Line-density theorem for a depleted diffusive slab

A plasma slab fills the region 0 < x < L between two parallel absorbing walls. Its gas density n_g(x) may vary with x because the gas is heated, or because the plasma pushes it towards the walls. Define the line-integrated gas density, or line density, as

N = ∫₀ᴸ n_g(x) dx.

The theorem has two parts. First, the plasma density is a cosine in the coordinate that counts gas atoms per unit area instead of length. Second, for a given gas, the gas profile enters the equation for the electron temperature through N alone.

1. Premises and conventions

The electron temperature T is expressed as an energy. The gas temperature T_g is in kelvin and is multiplied by k_B where an energy is needed. The elementary charge e is positive, and fluxes are positive towards increasing x.

(a) The slab is steady and varies along x alone. It contains electrons and one species of singly charged positive ion, with equal densities n(x).

(b) The electrons have a uniform temperature T and a scalar pressure nT. Their inertia and their friction with the gas are neglected in the force balance.

(c) The ions are cold, so their pressure is neglected, as is their inertia. They drift through a gas at rest with velocity μ_i E, where E is the electric field and μ_i = κ/n_g(x). The coefficient κ is a constant of the gas, independent of position, field and gas temperature.

(d) Ion pairs are created by electron impact on gas atoms at the rate k_iz(T) n_g n per unit volume. The coefficient k_iz is positive and depends on T alone. Volume recombination is neglected.

(e) The gas density is positive, bounded and piecewise continuous. The plasma density and the ion flux are continuous.

(f) The plasma density is positive inside the slab and zero at both walls.

Nothing is assumed about the cause of the gas profile. In particular, n_g may itself depend on the plasma density; the derivation then applies to the profile that results.

2. The ion flux

By premise (b), the electric force on the electrons balances their pressure gradient:

0 = −e n E − d(nT)/dx.

Since T is uniform, this gives

n E = −(T/e) dn/dx.   (1)

The ion flux is Γ = n μ_i E. Inserting μ_i = κ/n_g and equation (1) yields

Γ = −[κT/(e n_g)] dn/dx.   (2)

This is a diffusion law with the position-dependent coefficient κT/(e n_g). Diffusion is fast where the gas is thin.

In the steady state, the divergence of the ion flux equals the rate of ionisation:

dΓ/dx = k_iz n_g n.   (3)

Equations (2) and (3) combine to

d/dx [(1/n_g) dn/dx] = −β² n_g n,   β² = e k_iz(T)/(κT).   (4)

Because T is uniform, β is a constant. The gas density appears in the denominator on the left and as a factor on the right. This pairing allows the profile to be removed by a change of coordinate.

3. The line-density coordinate

Define

ξ(x) = ∫₀ˣ n_g(x′) dx′ − N/2.   (5)

The walls lie at ξ = −N/2 and ξ = +N/2. The point ξ = 0 has half of the gas on each side. Since n_g is positive, ξ increases strictly with x, so each position corresponds to one value of ξ and conversely.

Where n_g is continuous, dξ/dx = n_g, and the chain rule gives d/dx = n_g d/dξ. Equation (2) becomes

Γ = −[κT/(e n_g)] n_g dn/dξ = −(κT/e) dn/dξ.   (6)

The gas density has cancelled. Equation (3) becomes n_g dΓ/dξ = k_iz n_g n, and division by the positive n_g leaves

dΓ/dξ = k_iz n.   (7)

Substituting equation (6) into equation (7) gives

d²n/dξ² = −β² n.   (8)

This equation has constant coefficients for every gas profile allowed by premise (e). A jump in n_g does not disturb it: Γ is continuous, so by equation (6) dn/dξ is continuous too, and the solutions on the two sides join with equal value and equal slope in ξ.

4. The boundary conditions select one mode

The general solution of equation (8) is

n = A cos βξ + B sin βξ.

The conditions n(−N/2) = 0 and n(N/2) = 0, added and subtracted, give

A cos(βN/2) = 0,   B sin(βN/2) = 0.

The cosine and the sine of one angle cannot both vanish, so at least one of A and B is zero. If A were zero, n would be odd in ξ and could not be positive on both sides of ξ = 0. Hence B = 0 and A is the density n₀ at ξ = 0.

The remaining condition is cos(βN/2) = 0. Its positive roots are βN/2 = π/2, 3π/2, and so on. For each root beyond the first, the cosine changes sign inside the slab, contrary to premise (f). Therefore

βN = π,   (9)

n(x) = n₀ cos[πξ(x)/N].   (10)

This proves the first part of the theorem. The amplitude n₀ is free, because equations (2) and (3) are homogeneous in n when the gas profile is given. A power balance or another condition on the density fixes it.

5. The equation for the electron temperature

Squaring equation (9) and inserting β² from equation (4) gives

k_iz(T)/T = π²κ/(eN²).   (11)

The left side is a function of T for the given gas. The right side contains the gas constant κ and the line density N. Neither the shape of n_g(x) nor the width L appears separately. Two slabs of the same gas with equal N therefore obey the same equation for T, even if one is uniform and the other is strongly depleted. This proves the second part of the theorem.

Equation (11) has at most one solution in any range of T where its left side is strictly monotonic. Take the model coefficient

k_iz(T) = K₀ exp(−W/T),   (12)

with constant K₀ and constant activation energy W. Then

d/dT [k_iz/T] = (k_iz/T)(W − T)/T²,

which is positive for T < W. On this interval k_iz/T rises from zero towards K₀ exp(−1)/W. There is therefore exactly one solution with T < W if

q = π²κW/(eK₀N²) < exp(−1).   (13)

With y = W/T, equation (11) reads y exp(−y) = q. Taking the logarithm gives

y − ln y = −ln q,   y > 1.   (14)

The effect of a small change of line density follows from the logarithm of equation (11), namely ln K₀ − W/T − ln T = constant − 2 ln N. Differentiation gives (W/T − 1) d ln T = −2 d ln N, and hence

d ln T/d ln N = −2T/(W − T).   (15)

On the branch T < W this is negative, so a loss of line density raises the electron temperature.

6. Wall fluxes and the profile in space

Equations (6) and (10) give

Γ = [πκT n₀/(eN)] sin(πξ/N).   (16)

At the walls the sine is −1 and +1. The ion fluxes into the two walls are therefore equal in magnitude,

Γ_w = πκT n₀/(eN),   (17)

even when the gas profile is asymmetric. The total ionisation per unit wall area is

∫₀ᴸ k_iz n_g n dx = k_iz n₀ ∫ cos(πξ/N) dξ = 2k_iz n₀N/π,

where the second integral runs from −N/2 to N/2. By equation (11) this equals 2Γ_w, so creation and wall loss balance.

The plasma profile in real space does depend on the gas profile. Its slope is

dn/dx = n_g dn/dξ = −(πn₀/N) n_g sin(πξ/N).

At a given ξ and fixed N, the slope is smaller where the gas is thinner. A depleted centre therefore flattens the centre of the plasma profile. The areal plasma density ∫ n dx = ∫ (n/n_g) dξ also depends on the gas profile, although T does not once N is fixed.

7. An asymmetric profile solved explicitly

Let n_g = a/(1 + 2x/L), where a is the gas density at x = 0. The gas is three times denser at x = 0 than at x = L. Integration gives

ξ + N/2 = (aL/2) ln(1 + 2x/L),   N = (aL/2) ln 3.

Since cos(πξ/N) = sin[π(ξ + N/2)/N], equation (10) becomes

n = n₀ sin[π ln(1 + 2x/L)/ln 3].

Direct substitution confirms this. Write u = 1 + 2x/L and b = π/ln 3. Then

(1/n_g) dn/dx = (2b n₀/(aL)) cos(b ln u).

A further derivative gives −[4b²/(aL²u)] n. The right side of equation (4) is −β²an/u. The two agree if β = 2b/(aL) = π/N, as equation (9) requires.

The maximum lies where ln u = (ln 3)/2, that is, at x = (√3 − 1)L/2 = 0.366 L. It is displaced from the midplane towards the dense gas. The quantity (1/n_g) dn/dx has opposite values at the two walls, so the outgoing fluxes are equal.

8. Line density at fixed wall pressure

With strong power input, N must be found from the pressure, the gas temperature and the plasma pressure. The ions drift without inertia, so they pass the electric force e n E to the gas. Gas at rest must balance that force with its own pressure gradient:

dp_g/dx = e n E.

The electron pressure p_e = nT obeys dp_e/dx = −e n E. Adding the two equations gives

p_g + p_e = p,   (18)

with p independent of x. Since n is zero at the walls, p is the gas pressure there.

Let θ = πξ/N, which runs from −π/2 to π/2. By equation (10), the electron pressure is ηp cos θ, where η = n₀T/p lies between 0 and 1. Adopt the model gas temperature

T_g = T_w + ΔT cos θ,

where T_w is the wall temperature and ΔT is the rise at the centre. The ideal-gas law p_g = n_g k_B T_g and equation (18) give

n_g = p(1 − η cos θ)/[k_B(T_w + ΔT cos θ)].   (19)

Because dx = dξ/n_g and dξ = (N/π) dθ, integration across the slab yields

L = [Nk_B/(πp)] (T_w J + ΔT K),   (20)

with J = ∫ dθ/(1 − η cos θ) and K = ∫ cos θ dθ/(1 − η cos θ), both taken from −π/2 to π/2.

For J, substitute t = tan(θ/2). Then dθ = 2dt/(1 + t²) and cos θ = (1 − t²)/(1 + t²), so that

J = ∫ 2dt/[(1 − η) + (1 + η)t²] from t = −1 to t = 1
  = [4/√(1 − η²)] arctan √[(1 + η)/(1 − η)].   (21)

For K, write η cos θ/(1 − η cos θ) = 1/(1 − η cos θ) − 1. Integration gives

K = (J − π)/η.   (22)

Solving equation (20) for N gives

N = pL/(k_B T_eff),   T_eff = (T_w J + ΔT K)/π.   (23)

Thus T_eff is the temperature of a uniform gas at pressure p that has the same width and line density. By the theorem, that uniform gas gives the same electron temperature as the depleted one. The integrands in J and K increase with η where cos θ > 0, so both heating and electron pressure raise T_eff and lower N.

9. Numerical illustration: a helium process plasma

Consider a model slab with helium as the process gas, a wall pressure of 500 mTorr, a width of 5 cm and walls at 300 K. Strong power input is represented by an assumed central temperature rise ΔT = 600 K and an assumed pressure ratio η = 0.1. The transport and ionisation parameters are also assumed: κ = 2.5 × 10²⁰ cm⁻¹ V⁻¹ s⁻¹, K₀ = 10⁻⁸ cm³ s⁻¹ and W = 25 eV. The results below belong to this model.

Equations (21) and (22) give J = 3.359 and K = 2.172. Equation (23) then gives

T_eff = 736 K,
N = 3.28 × 10¹⁶ cm⁻².

Equation (13) gives q = 0.00573, which is below exp(−1). The root of equation (14) is y = 7.13, and therefore

T = W/y = 3.51 eV.

For comparison, a uniform gas at the wall temperature, with the same pressure and width, has N = 8.05 × 10¹⁶ cm⁻². Equations (13) and (14) then give T = 2.73 eV. Depletion has reduced the line density to 0.408 of this value and raised the electron temperature by 0.782 eV. At the depleted state, equation (15) gives d ln T/d ln N = −0.326.

The central plasma density follows from the assumed pressure ratio:

n₀ = ηp/T = 1.19 × 10¹³ cm⁻³.

Equation (17) gives an ion flux of 9.96 × 10¹⁷ cm⁻² s⁻¹ to each wall. The central gas density from equation (19) is 4.83 × 10¹⁵ cm⁻³, compared with 1.61 × 10¹⁶ cm⁻³ at the walls.

The broadening of the plasma can be read from the half-density points. There cos θ = 1/2, so θ = ±π/3. Integrating dx = dξ/n_g from the midplane to θ = π/3 places this point at 0.394 L from the midplane. In a uniform gas, where θ = π(x − L/2)/L, the distance is L/3. The depleted gas has widened the plasma profile in space, while the profile in ξ has remained the same cosine.

Between the walls, the plasma profile in the depleted gas lies above the one in uniform gas everywhere except at the midplane, where both reach n₀. The two profiles are plotted as n/n₀ against x/L, with T_w = 300 K, ΔT = 600 K and η = 0.1 for the depleted slab. The third curve is the gas density of that slab relative to its wall value, which falls to 0.30 at the midplane, where the plasma profile is flattened.

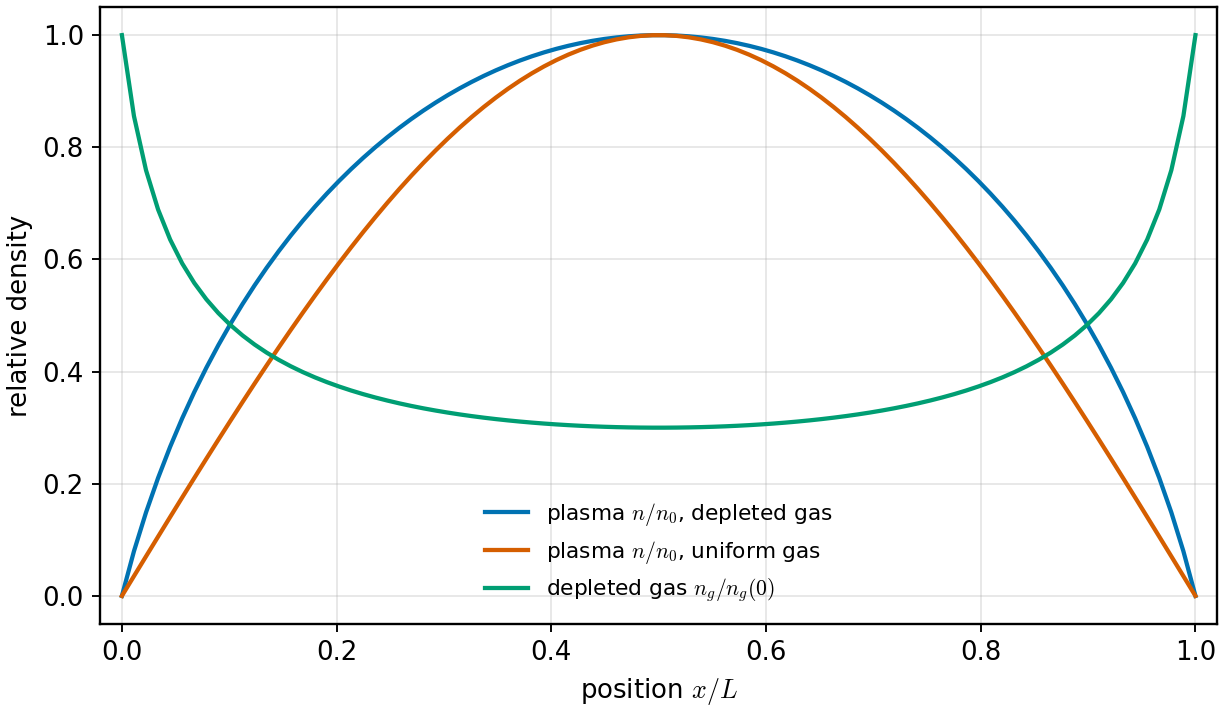

